# Two series in $1/r^2$: a pair of charges and a pair of atoms

Put two equal charges at $\pm a$ on an axis. Farther out on that axis, their potential divided by the single-charge law $2q/r$ is

$$1+\frac{a^2}{r^2}+\frac{a^4}{r^4}+\dots$$

At $r=2a$ each term is a quarter of the one before. On a logarithmic plot, the error falls along a straight line for as long as you keep adding terms.

Two neutral atoms far apart also have a simple leading law, an attraction falling as $r^{-7}$, with corrections in even powers of $1/r$. The figure takes model atoms at zero temperature, each an electric oscillator of frequency $\omega$, and compares this series with the full integral.

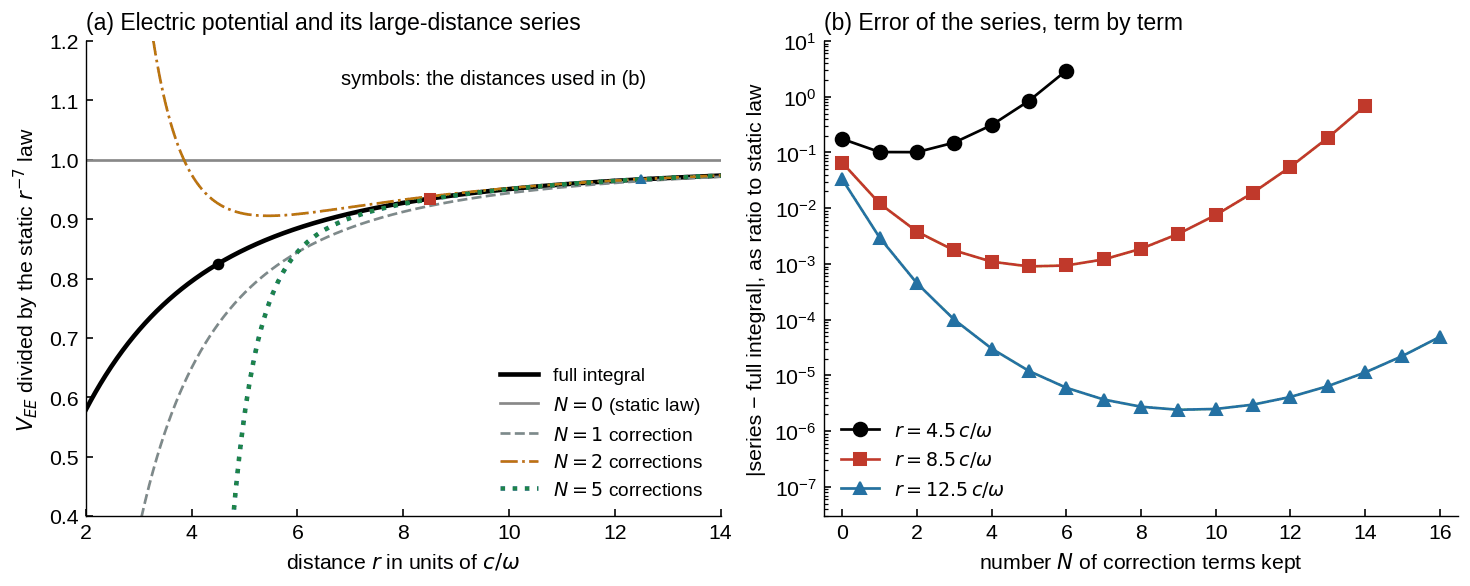

In panel (a), find where the green dotted curve crosses the grey dashed one. To the left of that point, five corrections do worse than one. Panel (b) shows the same trouble at every distance drawn: the error falls, bottoms out and climbs.

The difference lies in what is being expanded. All the charge sits within $a$, so the first series is safe at any $r>a$. The atomic force adds up contributions from all frequencies $\xi$, with a weight containing $e^{-2\xi r/c}$. The series expands the atoms' response in powers of $\xi/\omega$, which works only for $\xi<\omega$. Distance suppresses the higher frequencies but never removes them.

For large $k$, correction $k+1$ is larger than correction $k$ by a factor of roughly

$$\left(\frac{k}{\omega r/c}\right)^2.$$

The terms therefore stop shrinking when $k$ becomes comparable to $\omega r/c$, and the best place to stop should move up by about one term for each extra $c/\omega$ of distance.

Test this on the lowest red square and the lowest blue triangle, whose distances differ by $4\,c/\omega$. How far apart are they in $N$? Now take the same step again, to $r=16.5\,c/\omega$. You should land on 13 corrections.